# Shockley-Read-Hall rate: which lifetime multiplies which density

The recombination rate through a single level contains two lifetimes and two density sums, and exchanging the lifetimes changes the rate. This page works through the exchange for interstitial Fe, a donor in p-type Si.

## Common ground

The centre has density $N_t$ and two charge states. A fraction $f$ is filled with the electron (neutral), and $1-f$ is empty (positive). The net recombination rate $U$ per volume is positive when electron-hole pairs disappear. The four processes have the rates

| Process | Rate per volume |
|---|---|
| electron capture | $c_n N_t\, n(1-f)$ |
| electron emission | $e_n N_t f$ |
| hole capture | $c_p N_t\, p f$ |
| hole emission | $e_p N_t (1-f)$ |

Premises: both bands are non-degenerate, and the four coefficients keep their equilibrium values when $n$ and $p$ are driven away from equilibrium.

In equilibrium, with Fermi level $E_F$ and state degeneracies $g_\text{filled}$ and $g_\text{empty}$,

$$\frac{f_0}{1-f_0}=\frac{g_\text{filled}}{g_\text{empty}}\,e^{(E_F-E_t)/kT}.$$

Detailed balance makes each capture process cancel its own emission process. Hence $e_n=c_n n_1$ and $e_p=c_p p_1$, with

$$n_1=\frac{n_0(1-f_0)}{f_0}=N_c\frac{g_\text{empty}}{g_\text{filled}}e^{-(E_c-E_t)/kT},$$

$$p_1=\frac{p_0f_0}{1-f_0}=N_v\frac{g_\text{filled}}{g_\text{empty}}e^{-(E_t-E_v)/kT}.$$

Their product is $n_1p_1=n_0p_0=n_i^2$. The lifetimes are defined by

$$\tau_{n0}=\frac{1}{c_nN_t},\qquad \tau_{p0}=\frac{1}{c_pN_t}.$$

The numbers on this page belong to a model with these inputs:

| Quantity | Value | Status |
|---|---|---|
| $T$ | 300 K | given |
| $E_t-E_v$ | 0.38 eV | given |
| $E_c-E_v$ | 1.12 eV | compiled value, Wing 2021 |
| $p$ | 10¹⁶ cm$^{-3}$ | given |
| $n$ | 10¹² cm$^{-3}$ | given |
| $N_t$ | 10¹² cm$^{-3}$ | given |
| $N_c$ | 3 × 10¹⁹ cm$^{-3}$ | assumed |
| $N_v$ | 2 × 10¹⁹ cm$^{-3}$ | assumed |
| $g_\text{empty}/g_\text{filled}$ | 1 | assumed |
| $c_n$ | 5 × 10⁻⁷ cm$^3$/s | assumed |
| $c_p$ | 10⁻⁹ cm$^3$/s | assumed |

They give $n_1$ = 1.11 × 10⁷ cm$^{-3}$, $p_1$ = 8.27 × 10¹² cm$^{-3}$, $\tau_{n0}$ = 2.00 × 10⁻⁶ s and $\tau_{p0}$ = 0.00100 s.

## Wrong attempt

> **This attempt is wrong. Step 3 is false, and so is the answer in step 4.**

**Step 1.** In steady state $f$ is constant, so net electron capture equals net hole capture:

$$c_n[n(1-f)-n_1f]=c_p[pf-p_1(1-f)].$$

Solving for $f$ gives

$$f=\frac{c_nn+c_pp_1}{c_n(n+n_1)+c_p(p+p_1)}.$$

**Step 2.** Inserting $f$ into the net electron capture rate gives

$$U=\frac{c_nc_pN_t\,(np-n_i^2)}{c_n(n+n_1)+c_p(p+p_1)}.$$

**Step 3 (false).** "Divide top and bottom by $c_nc_pN_t$. The term with $c_n$ then carries $\tau_{n0}$, and the term with $c_p$ carries $\tau_{p0}$":

$$U_\times=\frac{np-n_i^2}{\tau_{n0}(n+n_1)+\tau_{p0}(p+p_1)}.$$

**Step 4 (wrong answer).** The inputs give $U_\times$ = 9.99 × 10¹⁴ cm$^{-3}$ s$^{-1}$, and an electron lifetime $n/U_\times$ = 0.00100 s.

## The symptom

Each net capture rate can be solved for the filled fraction. The electron balance $U=c_nN_t[n-(n+n_1)f]$ gives

$$f=\frac{n-\tau_{n0}U}{n+n_1},$$

and the hole balance $U=c_pN_t[(p+p_1)f-p_1]$ gives

$$f=\frac{p_1+\tau_{p0}U}{p+p_1}.$$

Putting $U_\times$ into both yields

- from the electrons: $f$ = 0.998
- from the holes: $f$ = 9.26 × 10⁻⁴

The same level would be nearly full and nearly empty at once. A steady state has one $f$, so $U_\times$ is not a steady-state rate.

Two simpler checks miss the slip. $U_\times$ has the right dimension, and it vanishes at $np=n_i^2$.

## The faulty line

The fault is in step 3. Dividing $c_n$ by $c_nc_pN_t$ cancels $c_n$ and leaves the other coefficient:

$$\frac{c_n}{c_nc_pN_t}=\frac{1}{c_pN_t}=\tau_{p0},\qquad \frac{c_p}{c_nc_pN_t}=\frac{1}{c_nN_t}=\tau_{n0}.$$

The sum $n+n_1$ therefore carries $\tau_{p0}$, and $p+p_1$ carries $\tau_{n0}$.

## Mended derivation

The two expressions for $f$ used in the symptom lead to the rate without passing through step 3. Equating them and cross-multiplying gives

$$(n-\tau_{n0}U)(p+p_1)=(p_1+\tau_{p0}U)(n+n_1).$$

The products $np_1$ cancel, which leaves

$$np-n_1p_1=U\,[\tau_{p0}(n+n_1)+\tau_{n0}(p+p_1)].$$

With $n_1p_1=n_i^2$ the result is

$$\boxed{U=\frac{np-n_i^2}{\tau_{p0}(n+n_1)+\tau_{n0}(p+p_1)}}$$

The cross-multiplication shows where the pairing comes from: $\tau_{n0}$ enters with the electron balance and is multiplied by the denominator of the hole balance.

The limit $p\to\infty$ at fixed $n$, $n_1$ and $p_1$ confirms the pairing. There $f\to0$, so every centre is empty and ready to take an electron, and the rate must become $c_nN_tn=n/\tau_{n0}$. The boxed formula does so, whereas $U_\times$ tends to $n/\tau_{p0}$.

## Size of the error

For the tabulated inputs the boxed formula gives $U$ = 4.76 × 10¹⁷ cm$^{-3}$ s$^{-1}$ and $n/U$ = 2.10 × 10⁻⁶ s. Both balances now return the same filled fraction, $f$ = 0.0484. The wrong rate is too small by a factor of 476.

The difference of the two denominators, wrong minus right, shows what controls the error:

$$(\tau_{p0}-\tau_{n0})\,[(p+p_1)-(n+n_1)].$$

It is positive here because $\tau_{p0}>\tau_{n0}$ and $p+p_1>n+n_1$. It vanishes if the lifetimes are equal or the density sums are equal, so a test case with either equality cannot detect the slip.

The right electron lifetime $n/U$ is compared with the wrong one, $n/U_\times$, as $n$ varies at fixed $p$ = 10¹⁶ cm$^{-3}$, with the other inputs as tabulated. The curves cross where the density sums are equal, which is close to $n=p$ here. Below the crossing the wrong lifetime is too long, and above it too short.

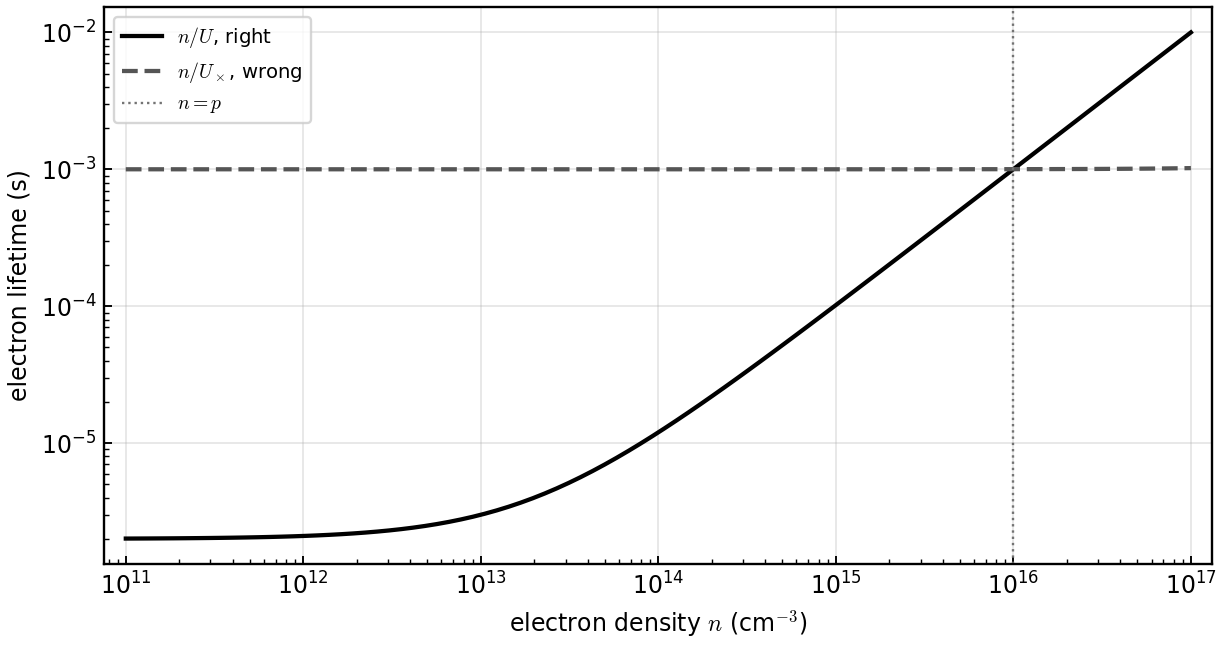

Raising $n$ at the same $p$ brings the density sums together, and the error shrinks:

| $n$ (cm$^{-3}$) | $n/U_\times$ (s), wrong | $n/U$ (s), right | $U/U_\times$ |
|---|---|---|---|
| 10¹² | 0.00100 | 2.10 × 10⁻⁶ | 476 |
| 10¹⁴ | 0.00100 | 1.20 × 10⁻⁵ | 83.4 |
| 10¹⁶ | 0.00100 | 0.00100 | 1.00 |

In the limit $p\to\infty$ at fixed $n$, the factor is $\tau_{p0}/\tau_{n0}=c_n/c_p$ = 500.

The slip also spoils a defect density deduced from a known $U$, $n$ and $p$. Both formulas are proportional to $N_t$, so the wrong one returns an Fe density too large by the factor $U/U_\times$, which is 476 for the first row.